**Chromium micromasks on GaAs: coverage, island size and lifetime**

**Problem**

A GaAs wafer with a chromium mask is etched in a chlorine plasma. Metal atoms from the mask land on the open area, migrate and collect in islands, which shield the GaAs beneath them from vertical ions. The model below has made-up process readings and assumed metal parameters, so its results belong to the model.

Process readings:

- Ion current density at the wafer: j = 1 mA/cm², carried by singly charged positive ions at vertical incidence.
- Redeposition flux of metal atoms, per unit of open area: J = 10¹⁴ cm⁻² s⁻¹.
- Island density: N_c = 10¹⁰ cm⁻² in case A and 4 × 10¹⁰ cm⁻² in case B.

Assumed metal parameters:

- Sputter yield: Y = 0.2 metal atoms per ion that strikes an island, averaged over the island surface.
- Atomic density of the island metal: n = 8 × 10²² cm⁻³.

Premises:

1. Each arriving metal atom joins an island before an ion can remove it, also while the GaAs between the islands recedes.
2. Ion sputtering is the sole loss of metal. Sputtered island atoms do not return.
3. The islands are equal hemispheres of radius r on a square grid. Their number is fixed, and by symmetry each one collects the same share of the arriving atoms.
4. J, Y and the ion flux G_i are constant in time, except where part (d) switches J off.

Find

(a) the steady fraction θ of the open area that islands cover;
(b) the steady island radius in both cases, with a check that the islands stay apart;
(c) the time in which islands grow from zero radius to 0.9 of the steady radius;
(d) the time in which islands of the steady radius vanish after redeposition stops, with the ion flux unchanged.

**Solution**

**(a) Steady coverage**

Each ion carries one elementary charge e, so the ion flux is

G_i = j/e = 6.24 × 10¹⁵ cm⁻² s⁻¹.

Let M be the number of metal atoms held in islands per unit of open area. All arriving atoms add to M. Ions remove metal where they strike an island, and for vertical ions this is the fraction θ of the area. Hence

dM/dt = J − Y G_i θ.

In the steady state dM/dt = 0, which gives

θ = J/(Y G_i).

The island density does not appear. Both the supply and the loss are counted per unit area, and the loss depends on the total covered area, however many islands share it.

With the numbers,

Y G_i = 0.2 × 6.24 × 10¹⁵ cm⁻² s⁻¹ = 1.25 × 10¹⁵ cm⁻² s⁻¹,

θ = (10¹⁴ cm⁻² s⁻¹)/(1.25 × 10¹⁵ cm⁻² s⁻¹) = 0.0801.

Islands cover 8.01 % of the open area in case A and in case B.

A steady state with θ < 1 requires J < Y G_i. If J exceeds Y G_i, then dM/dt is positive even at full coverage, and the metal layer thickens without limit under constant fluxes.

**(b) Steady radius**

Seen from above, a hemisphere is a disc of area πr². As long as the discs do not overlap, θ = N_c πr². Setting this equal to J/(Y G_i) gives the steady radius

r_s = √[J/(π N_c Y G_i)] = √[θ/(π N_c)].

Case A: r_s = √[0.0801/(π × 10¹⁰ cm⁻²)] = 1.60 × 10⁻⁶ cm = 16.0 nm.

Case B: r_s = √[0.0801/(π × 4 × 10¹⁰ cm⁻²)] = 7.98 nm.

Four times as many islands have half the radius, and the covered area is the same.

The discs stay apart if their diameter is smaller than the grid spacing a = 1/√N_c. The condition 2r_s < 1/√N_c is equivalent to

θ < π/4, or J < (π/4) Y G_i.

This is stricter than θ < 1. For coverages between π/4 and 1 the atom balance still gives θ, but discs on a square grid would overlap, and the formula for r_s no longer applies.

Here the limit is J = 9.80 × 10¹⁴ cm⁻² s⁻¹, and the given flux lies below it. In case A the diameter is 31.9 nm and the spacing is 100 nm. In case B they are 16.0 nm and 50 nm.

**(c) Growth time**

The steady state says nothing about the time needed to reach it. For that, write the balance of a single island. A hemisphere holds (2/3)πr³n atoms, collects J/N_c atoms per unit time and loses Y G_i πr²:

d/dt[(2/3)πr³n] = J/N_c − Y G_i πr².

The left side is 2πn r² dr/dt. On the right, J/N_c = Y G_i πr_s² by the definition of r_s. Division by 2πn r² gives

dr/dt = [Y G_i/(2n)] (r_s²/r² − 1).

The radius grows if r < r_s and shrinks if r > r_s, so the steady state is approached from both sides.

Now put x = r/r_s and define the time

t₀ = 2n r_s/(Y G_i).

The equation becomes

x² dx/(1 − x²) = dt/t₀.

Since x²/(1 − x²) = 1/(1 − x²) − 1, integration from x = 0 at t = 0 gives

t = t₀ (artanh x − x).

For case A,

t₀ = 2 × 8 × 10²² cm⁻³ × 1.60 × 10⁻⁶ cm/(1.25 × 10¹⁵ cm⁻² s⁻¹) = 205 s.

At x = 0.9 the bracket is 0.572, so

t = 205 s × 0.572 = 117 s.

In case B, r_s and therefore t₀ are half as large, and the growth time is 58.6 s.

An etch step shorter than this time ends with islands below 0.9 of the steady radius. Its coverage is then below 0.9² = 0.810 of the steady value, because coverage varies as r².

The plot below shows the island radius during growth from zero radius, against time on a logarithmic axis, with j = 1 mA/cm², J = 10¹⁴ cm⁻² s⁻¹, Y = 0.2 and n = 8 × 10²² cm⁻³ held fixed. Each curve levels off at its steady radius r_s, marked by a horizontal line. The islands of case B stay smaller throughout but approach their steady radius sooner.

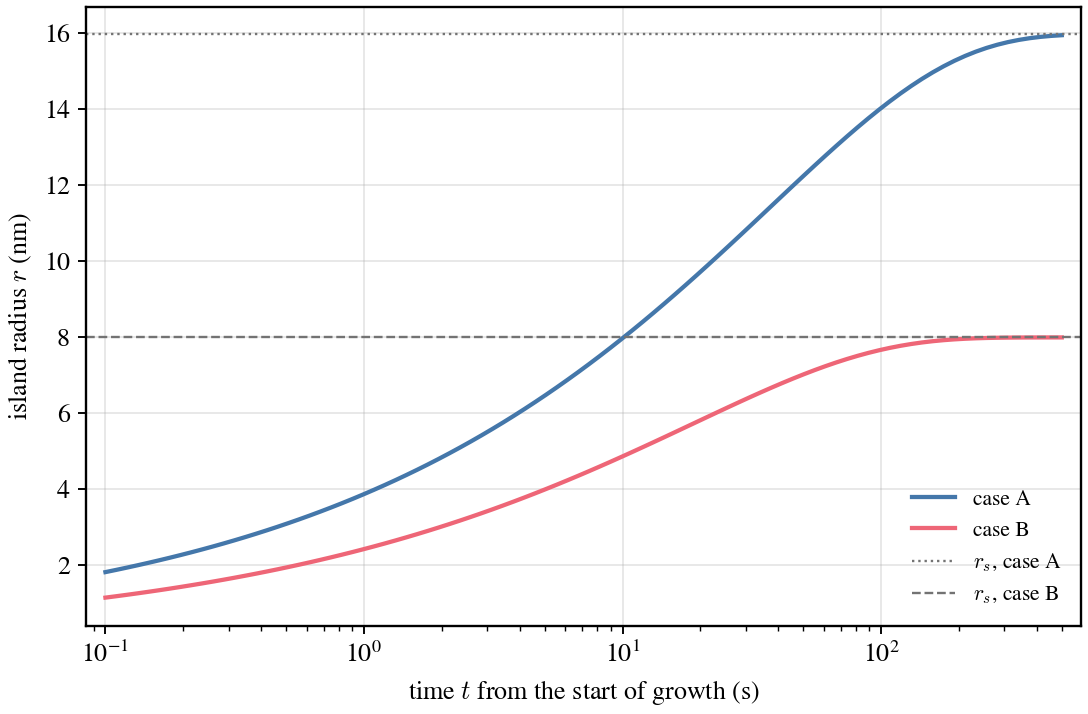

**(d) Removal time**

With J = 0 the island balance becomes

2πn r² dr/dt = −Y G_i πr², so dr/dt = −Y G_i/(2n).

The radius shrinks at a constant rate, here 0.0780 nm/s in both cases. An island that starts at r_s vanishes after

t = r_s/[Y G_i/(2n)] = 2n r_s/(Y G_i) = t₀.

This gives 205 s in case A and 102 s in case B. The time t₀, which entered part (c) as a scale, is thus the removal time itself. Fewer, larger islands cover the same area as many small ones but take longer to remove.

**Results**

- Coverage: θ = 0.0801 in both cases.
- Steady radius: 16.0 nm in case A, 7.98 nm in case B.
- Growth to 0.9 of the steady radius: 117 s in case A, 58.6 s in case B.
- Removal after redeposition stops: 205 s in case A, 102 s in case B.

**Using the formulas on a process**

The three results respond differently to the product Y G_i. At fixed J, N_c and n, θ varies as (Y G_i)⁻¹, r_s as (Y G_i)^(−1/2) and t₀ as (Y G_i)^(−3/2). Doubling the ion flux at unchanged yield therefore halves the coverage, divides the radius by √2 and divides the removal time by 2√2. If the higher ion flux also erodes the mask faster and J doubles with it, θ and r_s stay as they were, and t₀ is halved.

The relation also works in reverse. A micrograph taken in the steady state gives N_c and r_s, and their combination πN_c r_s² equals J/(Y G_i). With the ion flux known from the current density, the micrograph yields the ratio J/Y. A separate value of Y is needed to obtain J itself.